Why does the bond energy simply add to λ in the barrier for dissociative electron transfer?

I am modelling acid generation in a sensitised photoresist. An excited phenothiazine (PTZ*) gives an electron to an N–O imide sulfonate, and I take the N–O bond to break in the same step, releasing the anion of the acid:

PTZ* + R₂N–OSO₂R′ → PTZ•⁺ + R₂N• + R′SO₃⁻

Here R₂N is the imide group. With a Morse curve for the reactant and its repulsive part for the product, the barrier is supposed to be

ΔG‡ = [(λ + D)/4]·[1 + ΔG⁰/(λ + D)]²,   (1)

where λ is the solvent reorganisation energy, D the energy of the broken bond and ΔG⁰ the reaction free energy. This is the Marcus formula for two parabolas with λ + D in place of λ. But a Morse curve is no parabola, and the product curve has no minimum. Is (1) a small-stretch expansion? What is the smallest model in which I can check it?

Answer

No expansion is involved. One change of variable turns both bond curves into parabolas of equal curvature. Two electronic states and two coordinates suffice to show it, with one coordinate carrying D and the other λ.

The model

The reactant state is PTZ* beside the intact generator. The product state is PTZ•⁺ beside the two fragments. That the step is concerted is a premise: the model contains no bound radical anion.

Let y be the N–O stretch, measured from the equilibrium length and allowed any real value. Let x be the polarisation of the medium, scaled so that it is in equilibrium with the reactant at x = 0 and with the product at x = 1. The medium responds linearly, λ is independent of y, and the donor stays at a fixed distance.

The Morse curve, with well depth D and range parameter β, is

D[1 − exp(−βy)]² = D − 2D·exp(−βy) + D·exp(−2βy).

Its repulsive part is the last term. The two free-energy surfaces are therefore

Gᵣ = λx² + D[1 − exp(−βy)]²,
Gₚ = ΔG⁰ + λ(1 − x)² + D·exp(−2βy).   (2)

The zero is the reactant minimum, with the donor already excited. ΔG⁰ is the height of the product plateau (x = 1, y → ∞) and is negative for a downhill reaction.

Both coordinates are classical, and the electronic coupling is taken to zero in the energies. The electron moves at fixed x and y with conservation of energy, which requires Gᵣ = Gₚ. The barrier ΔG‡ is defined as the lowest value of Gᵣ on this crossing line.

Solution in closed form

Put u = 1 − exp(−βy). This maps the real y axis one-to-one onto u < 1, and relabelling the points of a line does not change the lowest energy on it. Since exp(−2βy) = (1 − u)², the surfaces become

Gᵣ = λx² + Du²,
Gₚ = ΔG⁰ + λ(1 − x)² + D(1 − u)².

The bond now enters in the same form as the medium. The missing product minimum is the vertex at u = 1, which corresponds to infinite separation.

Write Λ = λ + D. The quadratic terms cancel in the gap:

Gₚ − Gᵣ = ΔG⁰ + Λ − 2(λx + Du).

The crossing is thus the straight line

λx + Du = αΛ,   with α = (1 + ΔG⁰/Λ)/2.   (3)

Now use the identity

λx² + Du² = (λx + Du)²/Λ + (λD/Λ)(x − u)².

On the crossing it gives

Gᵣ = Λα² + (λD/Λ)(x − u)².

The last term is non-negative and vanishes at x = u, where (3) makes both coordinates equal to α. Hence

x‡ = u‡ = α,   y‡ = −ln(1 − α)/β,   ΔG‡ = Λα².   (4)

Inserting α gives (1). The parameter β fixes the length of the bond at the transition state and drops out of the barrier.

The point (4) lies at a finite stretch provided α < 1, that is ΔG⁰ < Λ. For −Λ < ΔG⁰ < Λ the bond is stretched there. At ΔG⁰ = −Λ the barrier vanishes, and for more negative ΔG⁰ the lowest crossing has a compressed bond and rises again.

Equation (2) also shows why D counts as a reorganisation energy. A product formed at the reactant geometry, x = y = 0, lies λ + D above its plateau. It gives up λ as the medium relaxes and D as the fragments slide down the repulsive wall.

With numbers

Take the assumed model parameters D = 2.0 eV, λ = 0.5 eV, β = 2.0 Å⁻¹ and ΔG⁰ = −1.0 eV. The results below belong to this model generator.

Then Λ = 2.50 eV and α = 0.300. The bond is stretched by 0.178 Å at the transition state, and the barrier is 0.225 eV. Of this, Dα² = 0.180 eV goes into the bond and λα² = 0.0450 eV into the medium.

Crossing by one coordinate alone costs more. With the medium held at x = 0, equation (3) gives a barrier (Λ + ΔG⁰)²/(4D) = 0.281 eV. With the bond held at y = 0 it gives (Λ + ΔG⁰)²/(4λ) = 1.12 eV.

For a check that does not use u, solve Gᵣ = Gₚ in (2) for x:

x(y) = (ΔG⁰ + λ + D·exp(−2βy) − D[1 − exp(−βy)]²)/(2λ).

Then minimise Gᵣ(x(y), y) numerically over y. For five assumed values of ΔG⁰:

ΔG⁰ (eV) | α | y‡ (Å) | ΔG‡ from (1) (eV) | ΔG‡ by search (eV)
0 | 0.50 | 0.347 | 0.6250 | 0.6250
-0.5 | 0.40 | 0.255 | 0.4000 | 0.4000
-1.0 | 0.30 | 0.178 | 0.2250 | 0.2250
-1.5 | 0.20 | 0.112 | 0.1000 | 0.1000
-2.0 | 0.10 | 0.053 | 0.0250 | 0.0250

The two barrier columns agree. The barrier keeps falling past ΔG⁰ = −λ, where the Marcus formula with λ alone would turn upward.

Adding D to λ widens the parabola of ΔG‡ against ΔG⁰ and moves its zero from −λ to −Λ, as the plot shows for D = 2.0 eV and λ = 0.5 eV. The points from the numerical search on the surfaces (2) lie on the curve of (1). That curve falls until ΔG⁰ = −2.50 eV, far into the range where the barrier with λ alone is rising again.

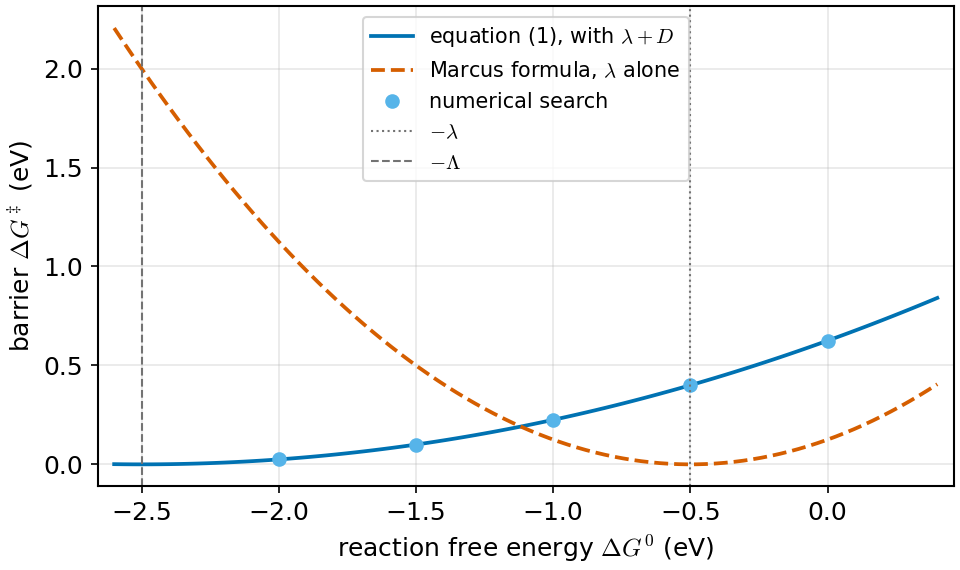

Comparison with the general statement

Let the medium have any number of independent harmonic modes, each with the same curvature in both states. Scale mode i so that its minima lie at xᵢ = 0 and 1, and call its reorganisation energy λᵢ, with Σλᵢ = λ.

Collect the xᵢ and u into coordinates zₖ with weights wₖ equal to λᵢ or D, so that Σwₖ = Λ. Then Gᵣ = Σwₖzₖ² and Gₚ = ΔG⁰ + Σwₖ(1 − zₖ)². The crossing is the plane Σwₖzₖ = αΛ, and on it

Gᵣ = Λα² + Σwₖ(zₖ − α)².

The minimum is again Λα², with every coordinate at α. The two-coordinate model therefore gives the general barrier, however λ is divided among the modes.

The premise about the repulsive wall cannot be dropped. Replace the product term by B·exp(−2βy), with an assumed B = 3.0 eV. The gap then keeps a term (B − D)u², and the crossing is curved. At ΔG⁰ = −1.0 eV the numerical search gives 0.353 eV. Equation (1) gives 0.225 eV with D and 0.446 eV with B in its place, so neither choice reproduces that barrier.

Consequences for the generator

Differentiating (1) at fixed Λ gives

∂ΔG‡/∂ΔG⁰ = α.

Raising the donor's excitation energy, with everything else fixed, lowers ΔG⁰ by the same amount. The barrier then falls at the rate α, here 0.300 eV per eV.

The bond energy acts twice, because it also enters ΔG⁰. Let g be the free energy of electron transfer from PTZ* to an already separated R′SO₃• radical. Breaking the bond first and moving the electron afterwards gives ΔG⁰ = D + g, so g = −3 eV in the example. At fixed g and λ,

ΔG‡ = (λ + 2D + g)²/[4(λ + D)],   ∂ΔG‡/∂D = α(2 − α).

This slope is 0.510, larger than α. Weakening the bond to an assumed D = 1.8 eV at the same g lowers the barrier from 0.225 eV to 0.132 eV. At 300 K that multiplies the Boltzmann factor exp(−ΔG‡/kT), where k is Boltzmann's constant, by 37.